\section*{Acid supply at the bottom of a filling trench}

\textbf{Model and conventions.} Suppressor breakdown has left the bottom of a trench active. The sidewalls stay suppressed and pass no current. The trench has depth $h$; above its mouth lies a diffusion layer of thickness $d$, and above that layer the bath composition is fixed. The coordinate $z$ points upward from the bottom, so the bath begins at
\begin{equation}
z=L,\qquad L=h+d .
\end{equation}
The partial current density of hydrogen evolution, $j_H>0$, is a magnitude, uniform over the bottom, and $J=j_H/F$. Further premises:
\begin{itemize}
\item The liquid between bottom and bath is at rest, and hydrogen leaves in dissolved form.
\item Supporting salt is in such excess that migration of H$^+$ and OH$^-$ is dropped.
\item The bath is unbuffered: no dissolved species other than water and its ions binds or releases protons.
\item Solutions are ideal, so $\mathrm{pH}=-\log_{10}(c/c^\circ)$ with $c^\circ=1$ mol/L.
\end{itemize}
The concentrations of H$^+$ and OH$^-$ are $c$ and $b$, their diffusion coefficients $D$ and $D_O$. The bath holds $c=C$. In Problems 1, 2, 4 and 5, which concern steady states, the field between trenches draws the same $j_H$ per area as the bottom, so that all profiles depend on $z$ alone. Problem 3 treats a straight column of liquid, and Problem 6 a passive field.

\subsection*{Problem 1: the conserved quantity}
Hydrogen evolves by
\begin{equation}
2\mathrm H^++2e^-\to \mathrm H_2,\qquad
2\mathrm H_2\mathrm O+2e^-\to \mathrm H_2+2\,\mathrm{OH}^- ,
\end{equation}
while H$^+$ and OH$^-$ combine to water in the liquid. Find a combination of $c$ and $b$ whose steady profile does not depend on the rate of that combination, nor on the split between the two electrode reactions.

\textbf{Solution.} Let $r$ be the net rate of water formation per volume. In the steady state
\begin{equation}
D\,c''=r,\qquad D_O\,b''=r .
\end{equation}
Subtraction removes $r$:
\begin{equation}
A''=0,\qquad A=Dc-D_O b .
\end{equation}
At the electrode each electron of hydrogen evolution either removes one H$^+$ or creates one OH$^-$. The downward flux of H$^+$ is $Dc'$ and the upward flux of OH$^-$ is $-D_Ob'$. Their sum is the number of such electrons per area and time:
\begin{equation}
A'(0)=Dc'(0)-D_Ob'(0)=J .
\end{equation}
Nickel reduction, $\mathrm{Ni}^{2+}+2e^-\to\mathrm{Ni}$, involves neither ion and adds nothing. With the bath value $A_b=A(L)$,
\begin{equation}
A(z)=A_b-J(L-z),\qquad A(0)=A_b-\frac{j_H L}{F}.
\end{equation}

\subsection*{Problem 2: the depth limit}
Neglect the self-ionisation of water and let protons be the sole source of hydrogen. For which depths can the bottom draw $j_H$ in a steady state with protons left at its surface?

\textbf{Solution.} Now $b=0$, $A=Dc$ and $A_b=DC$. Problem 1 gives
\begin{equation}
c(0)=C\left(1-\frac{L}{\lambda}\right),\qquad \lambda=\frac{FDC}{j_H}.
\end{equation}
Protons remain at the surface if and only if
\begin{equation}
h+d<\frac{FDC}{j_H}.
\end{equation}
For $L>\lambda$ the profile would be negative at the bottom, so no steady state carries this $j_H$ by proton reduction. The largest steady proton current density is
\begin{equation}
j_{\max}=\frac{FDC}{h+d},
\end{equation}
and a larger hydrogen current needs water as a reactant, which makes OH$^-$.

At fixed $j_H$ and $d$,
\begin{equation}
\frac{\partial c(0)}{\partial h}=-\frac{j_H}{FD}<0 .
\end{equation}
If filling runs through a sequence of steady states, the surface therefore gains protons as the bottom rises. The unfilled trench sets the limit.

\subsection*{Problem 3: switching on}
A straight column of liquid has length $L$, the bath at its top and side walls that pass no current. The liquid starts at $c=C$ throughout, and a uniform $j_H$ is switched on at the bottom at $t=0$. Does the bottom run out of protons on the way to a steady state with $L<\lambda$? When does it run out if $L>\lambda$? Protons are again the sole source of hydrogen, self-ionisation is neglected, and $L$ is held fixed.

\textbf{Solution.} The deficit $u=C-c$ obeys
\begin{equation}
u_t=Du_{zz},\quad u_z(0,t)=-\frac{J}{D},\quad u(L,t)=0,\quad u(z,0)=0 .
\end{equation}
Split off the steady part and expand the rest in cosines that vanish at $z=L$:
\begin{equation}
u=\frac{J}{D}(L-z)-\sum_{n=0}^{\infty}a_n\cos(k_nz)\,e^{-Dk_n^2t},
\qquad k_n=\frac{(2n+1)\pi}{2L}.
\end{equation}
The initial condition fixes the coefficients. Since $\cos k_nL=0$,
\begin{equation}
a_n=\frac{2J}{DL}\int_0^L(L-z)\cos(k_nz)\,dz
=\frac{2J}{DL}\,\frac{1-\cos k_nL}{k_n^2}=\frac{2J}{DLk_n^2}.
\end{equation}
At the bottom this becomes
\begin{equation}
\frac{c(0,t)}{C}=1-\frac{L}{\lambda}\,f\!\left(\frac{Dt}{L^2}\right),
\end{equation}
\begin{equation}
f(s)=1-\frac{8}{\pi^2}\sum_{n=0}^{\infty}\frac{e^{-(2n+1)^2\pi^2s/4}}{(2n+1)^2}.
\end{equation}
Because $\sum_n(2n+1)^{-2}=\pi^2/8$, $f(0)=0$. Every term of the sum decreases with $s$, so $f$ rises steadily towards 1.

For $L<\lambda$ the bottom concentration falls monotonically to its positive steady value. In the column the steady criterion thus covers the start as well. For $L>\lambda$ the bottom reaches $c=0$ at the one time $t_0$ that solves
\begin{equation}
f\!\left(\frac{Dt_0}{L^2}\right)=\frac{\lambda}{L}.
\end{equation}

\subsection*{Problem 4: the surface beyond the limit}
Restore water as a reactant at the electrode and let $cb=W$ hold everywhere, with $W$ the ionic product of water. The hydrogen current $j_H$ is held fixed. Find the concentrations at the bottom for every $L$.

\textbf{Solution.} Write $a=A(0)$. Then
\begin{equation}
a=DC-\frac{D_OW}{C}-\frac{j_HL}{F},\qquad Dc-\frac{D_OW}{c}=a .
\end{equation}
The second relation is a quadratic for $c$ with one positive root:
\begin{equation}
c(0)=\frac{a+\sqrt{a^2+4DD_OW}}{2D}.
\end{equation}
The hydroxide concentration follows from $b=W/c$:
\begin{equation}
b(0)=\frac{-a+\sqrt{a^2+4DD_OW}}{2D_O}.
\end{equation}
With $\rho=D_O/D$ and $\kappa=W/C^2$, the sign of $a$ changes at
\begin{equation}
L=\lambda(1-\rho\kappa).
\end{equation}
There $Dc=D_Ob$, hence
\begin{equation}
b_0=\sqrt{\frac{DW}{D_O}} .
\end{equation}
For negative $a$ with $a^2\gg 4DD_OW$ the root gives $b(0)\to -a/D_O$: hydroxide at the bottom then grows linearly with depth.

\subsection*{Problem 5: where hydroxide can form}
Nickel hydroxide dissolves as $\mathrm{Ni(OH)_2}\rightleftharpoons\mathrm{Ni}^{2+}+2\,\mathrm{OH}^-$ with solubility product $K_s=c_Nb^2$, where $c_N$ is the nickel ion concentration at the bottom. Find the $L$ at which the bottom becomes saturated, with $c_N$ held fixed, and compare it with $\lambda$ for a bath of pH 2.

\textbf{Solution.} Saturation means $b(0)=b_s$ with
\begin{equation}
b_s=\sqrt{K_s/c_N}.
\end{equation}
By Problem 4, $b(0)$ increases as $a$ decreases, and $a$ decreases with $L$. One length $L_s$ therefore marks saturation. Insert $b=b_s$ and $c=W/b_s$ into $a=Dc-D_Ob$:
\begin{equation}
DC-\frac{D_OW}{C}-\frac{j_HL_s}{F}=\frac{DW}{b_s}-D_Ob_s .
\end{equation}
Division by $DC$ and $\beta=b_s/C$ give
\begin{equation}
L_s=\lambda(1-\delta),\qquad
\delta=\rho\kappa+\frac{\kappa}{\beta}-\rho\beta .
\end{equation}
The shift $\delta$ does not contain $j_H$.

The model takes these assumed values:
\begin{itemize}
\item $D$ = 9 × 10⁻⁹ m$^2$/s and $D_O$ = 5 × 10⁻⁹ m$^2$/s;
\item $W$ = 10⁻⁸ mol$^2$/m$^6$;
\item $K_s$ = 10⁻⁶ mol$^3$/m$^9$ and $c_N$ = 1000 mol/m$^3$.
\end{itemize}
They give $b_s$ = 3.16 × 10⁻⁵ mol/m$^3$ and $\delta$ = 2.99 × 10⁻⁵. Since $\delta$ is positive, saturation comes at a depth just short of proton depletion. The relative distance between the two is $\delta$ itself, so in this model $\lambda$ also marks the onset of possible hydroxide formation to within that fraction. The value $b_0$ = 1.34 × 10⁻⁴ mol/m$^3$ lies above $b_s$: wherever $A\le0$, the solution is supersaturated.

\subsection*{Problem 6: a passive field}
Let the field between the trenches be suppressed too. Parallel trenches of width $w$ repeat with pitch $p$, and $\phi=w/p$. The bottoms draw the uniform $j_H$. Bound the loss of acidity at the bottom from both sides.

\textbf{Solution.} The argument of Problem 1 now gives $\nabla^2A=0$. Define $u=(A_b-A)/D$. It is harmonic, vanishes at the bath, has $u_z=-J/D$ at the bottom, and has zero normal derivative on the sidewalls, the field and the symmetry planes between trenches.

\emph{Upper bound.} Compare $u$ with the one-dimensional deficit:
\begin{equation}
v=\frac{J}{D}(L-z)-u .
\end{equation}
This $v$ is harmonic and vanishes at the bath. Its outward normal derivative is $J/D$ on the field and zero on all other solid surfaces and symmetry planes. Let $v_-=\min(v,0)$. Green's identity over one period gives
\begin{equation}
\int|\nabla v_-|^2\,dx\,dz=\frac{J}{D}\int_{\rm field}v_-\,dx\le0 .
\end{equation}
The left side is not negative, so $v_-$ is constant. It vanishes at the bath, hence $v_-=0$ and $v\ge0$. Everywhere on the bottom,
\begin{equation}
u\le\frac{J}{D}(h+d).
\end{equation}

\emph{Lower bound.} Let $\bar u$ be the mean of $u$ over the bottom. Green's identity for $u$ gives
\begin{equation}
\frac{J}{D}\,w\,\bar u=\int|\nabla u|^2\,dx\,dz\ge\int u_z^2\,dx\,dz .
\end{equation}
Each horizontal section of one period carries the same total, $\int u_z\,dx=-Jw/D$. Its width is $w$ inside the trench and $p$ above it. The Cauchy--Schwarz inequality on each section yields
\begin{equation}
\int u_z^2\,dx\,dz\ge\left(\frac{Jw}{D}\right)^2\left(\frac hw+\frac dp\right),
\qquad
\bar u\ge\frac JD\,(h+\phi d).
\end{equation}

\emph{Consequence.} The condition $h+d<L_s$ keeps the whole bottom below hydroxide saturation, because $A$ there is at least its one-dimensional value. If instead $h+\phi d\ge\lambda(1-\rho\kappa)$, the mean of $A$ over the bottom is zero or negative. Then $A\le0$ somewhere on it, and with $b_0>b_s$ hydroxide is supersaturated there. For a passive field the greatest depth free of supersaturation therefore lies between
\begin{equation}
h_1=\lambda(1-\delta)-d
\quad\text{and}\quad
h_2=\lambda(1-\rho\kappa)-\phi d .
\end{equation}

\subsection*{Problem 7: a nickel trench at pH 2}
A model nickel bath has pH 2. The trenches are 60 $\mu$m deep and 20 $\mu$m wide, with a pitch of 40 $\mu$m; field and sidewalls are passive. Take an assumed diffusion layer of 50 $\mu$m, an assumed $j_H$ of 50 A/m$^2$, and the assumed parameters of Problem 5. Is the acid supply sufficient? How deep may the trench be? What changes at pH 3 with all else equal?

\textbf{Solution.} The lengths to compare are these.

\begin{center}
\begin{tabular}{lcc}
 & pH 2 & pH 3\\ \hline
$C$ (mol/m$^3$) & 10 & 1\\
$\lambda=FDC/j_H$ ($\mu$m) & 174 & 17.4\\
$h+d$ ($\mu$m) & 110 & 110\\
$h+\phi d$ ($\mu$m) & 85 & 85
\end{tabular}
\end{center}

\emph{At pH 2} the sum $h+d$ is smaller than $\lambda(1-\delta)$. By Problem 6 the entire bottom stays acidic and below hydroxide saturation. Since $Dc\ge A$, the proton concentration there obeys
\begin{equation}
c\ge C\left(1-\rho\kappa-\frac{h+d}{\lambda}\right),
\end{equation}
which is 3.67 mol/m$^3$. The surface pH is thus at most 2.44.

The greatest depth free of supersaturation lies between $h_1$ = 124 $\mu$m and $h_2$ = 149 $\mu$m. A design by $h+d<\lambda(1-\delta)$ uses the lower value and needs no knowledge of the pitch. For the given depth the same condition allows hydrogen current densities up to
\begin{equation}
j_H=(1-\delta)\,\frac{FDC}{h+d},
\end{equation}
which is 78.9 A/m$^2$.

\emph{At pH 3} the proton concentration, and with it $\lambda$, is ten times smaller. Now $\lambda$ is shorter even than $h+\phi d$, so the mean acidity $A$ at the bottom would be negative. No steady state at this $j_H$ is free of hydroxide supersaturation.

Two one-dimensional cases with $L=h+d$ serve for comparison. In the straight column of Problem 3 the bottom runs out of protons 0.0263 s after the current is switched on. In a trench with an equally active field, the steady balance of Problem 4 without precipitation calls for $b(0)$ = 9.60 mol/m$^3$, which exceeds the saturation value $b_s$. In this model the step from pH 3 to pH 2 moves the given trench from hydroxide supersaturation to a sufficient acid supply.

The pH at the bottom, from the one-dimensional steady balance of Problem 4 without precipitation, is plotted against $L$ for both baths, with $j_H$ = 50 A/m$^2$ and the assumed parameters of Problem 5 held fixed. Each curve rises steeply through hydroxide saturation close to its own $\lambda$. At the given $h+d$ = 110 $\mu$m the curve for pH 2 is still below saturation, while that for pH 3 is far above it.

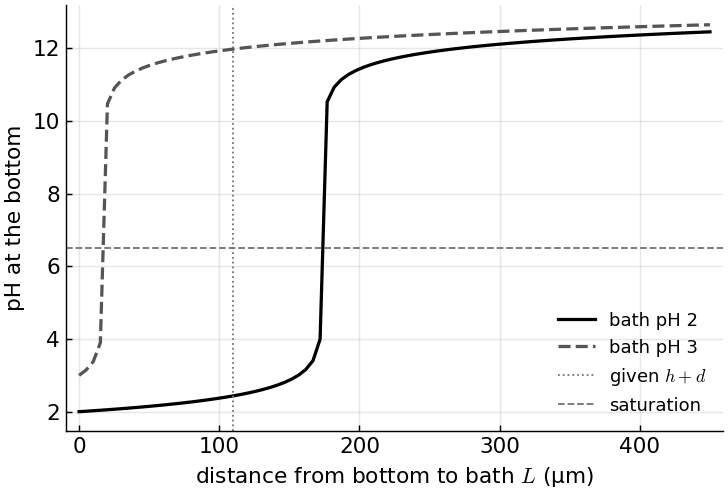

